**The result.** Square islands of side $w$ stand on a square lattice of pitch $p$, with $0<w<p$ and the sides along the lattice directions. The drawn density is $\rho_0=w^2/p^2$. A film whose raised edges lie a distance $b\ge 0$ outside the drawn edges, with square corners, has the raised density

$$\rho_+=\min\!\left(1,\frac{(w+2b)^2}{p^2}\right).$$

If the raised edges lie a distance $b$ inside the drawn ones, then

$$\rho_-=\frac{(w-2b)^2}{p^2}\ \text{ for } w>2b,\qquad \rho_-=0\ \text{ for } w\le 2b.$$

The comments below explain this statement and apply it. The islands are polysilicon blocks of height $H$ with vertical sides on a flat floor. The film is silicon nitride of thickness $t\ge H$, except in comment 7, where it is an oxide.

### 1. "Raised": above which level?

A film with sloping or rounded shoulders has a different outline at each height, so the raised density needs a reference level. Measure heights from the floor. The film top over a wide block lies at $H+t$, and the film between distant blocks lies at $t$. Let polishing lower the tops by a depth $q$, with $0<q<H$, and leave them flat at the level

$$z_q=H+t-q .$$

The raised region is the set of plan positions at which the deposited film reached above $z_q$. The raised density is the fraction of the plan area that this region covers.

Two inequalities fix where the cut runs. First, $z_q-t=H-q>0$, so the cut lies above the film between distant blocks, and a step of height $H-q$ remains there. Second, $z_q-H=t-q>0$, because $q<H\le t$. The cut therefore runs through nitride and leaves the polysilicon covered.

### 2. "Outside": where the shift comes from

Conformal growth is taken to mean that the film fills all points above the floor and outside the blocks that lie within a distance $t$ of the floor or of a block. Its surface height then follows from the distance $d$, measured in plan, to the nearest block, with $d=0$ over a block.

The floor alone lifts the film to height $t$. A block point at plan distance $d'\le t$ and height $z'\le H$ lifts it to $z'+\sqrt{t^2-d'^2}$. This is largest for the highest and nearest block point, that is, for $z'=H$ and $d'=d$. Hence

$$h(d)=\max\!\left(t,\;H+\sqrt{t^2-d^2}\right)\ \text{ for } d\le t,\qquad h(d)=t\ \text{ for } d>t .$$

Since $z_q>t$, a position is raised when $d\le t$ and $H+\sqrt{t^2-d^2}>H+t-q$. The second condition reads $\sqrt{t^2-d^2}>t-q$. Both sides are non-negative, so squaring keeps the inequality:

$$d^2<t^2-(t-q)^2=q(2t-q).$$

The raised edge therefore lies outside the drawn edge by

$$b=\sqrt{q(2t-q)} .$$

The shift is not the film thickness: $t^2-b^2=(t-q)^2>0$ gives $b<t$. It also grows during polishing, because $db/dq=(t-q)/b>0$. A value of $b$ thus belongs to a thickness and a level together.

### 3. "$2b$": why twice, and what the square contains

Put the origin at the centre of an island. Its right edge moves from $x=w/2$ to $x=w/2+b$, and its left edge from $x=-w/2$ to $x=-w/2-b$. The distance between them becomes $w+2b$. The same holds along $y$.

If the shifted edges are prolonged until they meet, the grown island is a square of area

$$(w+2b)^2=w^2+4wb+4b^2 .$$

The term $4wb$ is the area of four strips, each of length $w$ and width $b$. The term $4b^2$ is the area of four corner squares of side $b$. Prolonging the edges is a premise about the corners, which comment 5 examines.

### 4. "$\min$": why the density stops at 1

Neighbouring island centres are a distance $p$ apart. Two cases cover all values of $b$.

- If $w+2b\le p$, the grown squares have no common area. Each cell of area $p^2$ then carries the raised area $(w+2b)^2$, and the density is their ratio.
- If $w+2b>p$, each grown square contains the whole cell of side $p$ about its centre. These cells tile the plane, so everything is raised and the density is 1. The ratio $(w+2b)^2/p^2$ exceeds 1 here because it counts the overlaps more than once.

Both lengths are positive, so the ratio is at most 1 precisely when $w+2b\le p$. Taking the smaller of 1 and the ratio therefore selects the right case.

### 5. "Square": what a conformal film does at the corners

The distance $d$ in comment 2 is the straight-line distance to the block. Beside a straight side this gives a strip of width $b$. Diagonally outside a corner, the nearest block point is the corner itself, and the condition $d<b$ gives a quarter disc of radius $b$. Four quarter discs replace the four corner squares.

As long as $2b\le p-w$, the grown islands do not overlap, and the conformal film has the raised density

$$\rho_c=\frac{w^2+4wb+\pi b^2}{p^2}.$$

The difference from the square-corner rule is

$$\rho_+-\rho_c=\frac{(4-\pi)\,b^2}{p^2}.$$

The sign is the same for every $b$ in the sense that $\rho_c\le\rho_+$. A point closer than $b$ to a block differs from some block point by less than $b$ in $x$ and by less than $b$ in $y$, so it lies inside the grown square. The square-corner rule is thus an upper bound for the conformal film.

### 6. Closure: edges meet before corners do

Let $g=p-w$ be the gap between facing sides, and let $s=g/2$. With square corners the film closes at $b=s$. With rounded corners the streets between facing sides also close at $b=s$, since no street point is farther than $s$ from a side. An opening remains at each crossing, where the corners of four islands surround a square of side $g$. Its centre is at a distance $\sqrt2\,s$ from each corner, so the opening vanishes when $b$ reaches $\sqrt2\,s$.

For $s\le b\le\sqrt2\,s$ the open area follows from one quarter of the crossing. Put the origin at the island corner and let $0\le x,y\le s$. That corner is the nearest block point, and the position is open if $x^2+y^2\ge b^2$. For given $x$ the open range of $y$ runs from $\sqrt{b^2-x^2}$ to $s$. It exists when $x\ge c$, where $c=\sqrt{b^2-s^2}$. Each cell holds one crossing, that is, four quarters, so

$$A_o=4\int_c^s\left(s-\sqrt{b^2-x^2}\right)dx .$$

An antiderivative of $\sqrt{b^2-x^2}$ is $\tfrac12\left[x\sqrt{b^2-x^2}+b^2\arcsin(x/b)\right]$. At $x=s$ the root equals $c$, and at $x=c$ it equals $s$. The products $sc$ and $cs$ cancel, which leaves

$$A_o=4s(s-c)-2b^2\left(\arcsin\frac sb-\arcsin\frac cb\right),\qquad \rho_c=1-\frac{A_o}{p^2}.$$

Both ends fit. At $b=s$ one has $c=0$ and $A_o=(4-\pi)s^2$, which agrees with comment 5. At $b=\sqrt2\,s$ one has $c=s$ and $A_o=0$.

### 7. "Inside": facets, and why the square must be cut off

Now replace the nitride by an oxide from a high-density plasma (HDP), modelled as follows. The film between the blocks is flat at height $t$. Over a block, plane facets start at the four top edges and rise inward at an angle $\theta$ to the horizontal, with $0<\theta<\pi/2$, until they reach the height $t$ above the block or meet one another.

Let $a$ be the distance from a position on the block to its nearest side. The facet height above the block is $a\tan\theta$, capped at $t$. At the level $z_q$, the position is raised if $a\tan\theta>t-q$, that is, if

$$a>b,\qquad b=\frac{t-q}{\tan\theta}.$$

The condition $a>b$ means $|x|<w/2-b$ and $|y|<w/2-b$. For $w>2b$ this is a square of side $w-2b$. Its corners are sharp, because $a$ is the smallest of four distances to straight lines. For $w\le2b$ no position satisfies the condition: the facets meet before they rise above the level, and the density is zero. The expression $(w-2b)^2$ by itself would grow again as $w$ falls below $2b$, so the cut-off has to be stated with it.

### 8. "Drawn density": a second length is needed

With $w=p\sqrt{\rho_0}$, the outward rule before closure becomes

$$\rho_+=\left(\sqrt{\rho_0}+\frac{2b}{p}\right)^2 .$$

The drawn density does not determine the raised density; the ratio $b/p$ enters as well. At fixed $\rho_0$ and $b>0$,

$$\frac{\partial\rho_+}{\partial p}=-\frac{4b}{p^2}\left(\sqrt{\rho_0}+\frac{2b}{p}\right)<0 ,$$

so a finer pattern of equal drawn density has a higher raised density. It closes, by the square-corner rule, once $p\le 2b/(1-\sqrt{\rho_0})$.

The step from drawn to raised density through the ratio $b/p$ is plotted for a fixed drawn density $\rho_0=$ 0.250, with square corners and for the conformal film of comments 5 and 6. Both curves start near the drawn density and rise with $b/p$, so at fixed $b$ a finer pitch lies further to the right. The square-corner curve reaches 1 where the streets close, at $b/p=$ 0.250, while the conformal film still has open crossings there and approaches 1 only at the right end of the plot.

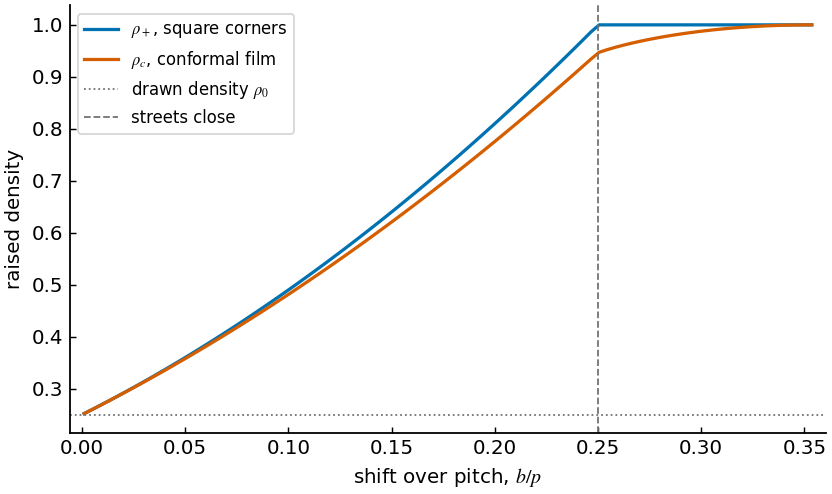

The rule can also be solved for the layout. A wanted raised density $\rho_*<1$ requires the drawn side

$$w_*=p\sqrt{\rho_*}-2b ,$$

which is positive if $p\sqrt{\rho_*}>2b$.

### 9. "Density": how it enters the removal rate

Assume that the pad touches the flat tops alone and presses on them uniformly with pressure $P$. Let $P_0$ be the load per unit plan area. Force balance over one cell gives $P\rho\,p^2=P_0\,p^2$, hence $P=P_0/\rho$, where $\rho$ is the raised density at the current level. By Preston's law, the removal rate is proportional to pressure at fixed sliding speed. If $R_0$ is the rate on an unpatterned nitride film under $P_0$ at that speed, the tops are lowered at

$$\frac{dq}{d\tau}=\frac{R_0}{\rho},$$

with $\tau$ the polishing time. Putting $\rho_0$ in place of $\rho$ multiplies the predicted rate by $\rho/\rho_0$, which exceeds 1 for an outward shift.

### 10. Numbers for nitride over polysilicon blocks

Take a model layout with blocks of height $H=$ 100 nm under conformal nitride of thickness $t=$ 150 nm. Polishing has lowered the tops by $q=$ 60 nm, so a step of 40 nm remains above the film between distant blocks. Comment 2 gives the shift

$$b=\sqrt{q(2t-q)}=120\ \text{nm}.$$

Three patterns share the drawn density 0.250 and differ in pitch:

| $w$ (nm) | $p$ (nm) | $\rho_+$, square corners | $\rho_c$, conformal film |
|---|---|---|---|
| 800 | 1600 | 0.422 | 0.418 |
| 400 | 800 | 0.640 | 0.621 |
| 200 | 400 | 1 | 0.988 |

The first two rows use $\rho_c$ from comment 5. In the third row the shift exceeds half the gap, $g/2=$ 100 nm, but not $g/\sqrt2=$ 141 nm. The streets are closed and the crossings are still open, so $\rho_c$ comes from comment 6, with an open area of 1960 nm² per cell.

For the middle pattern, the drawn density would predict a removal rate of 4 $R_0$. The raised density of the conformal film gives 1.61 $R_0$, so the first prediction is too high by a factor of 2.48. To obtain a raised density of 0.5 at this level and pitch, the square-corner rule asks for blocks of side $w_*=$ 326 nm.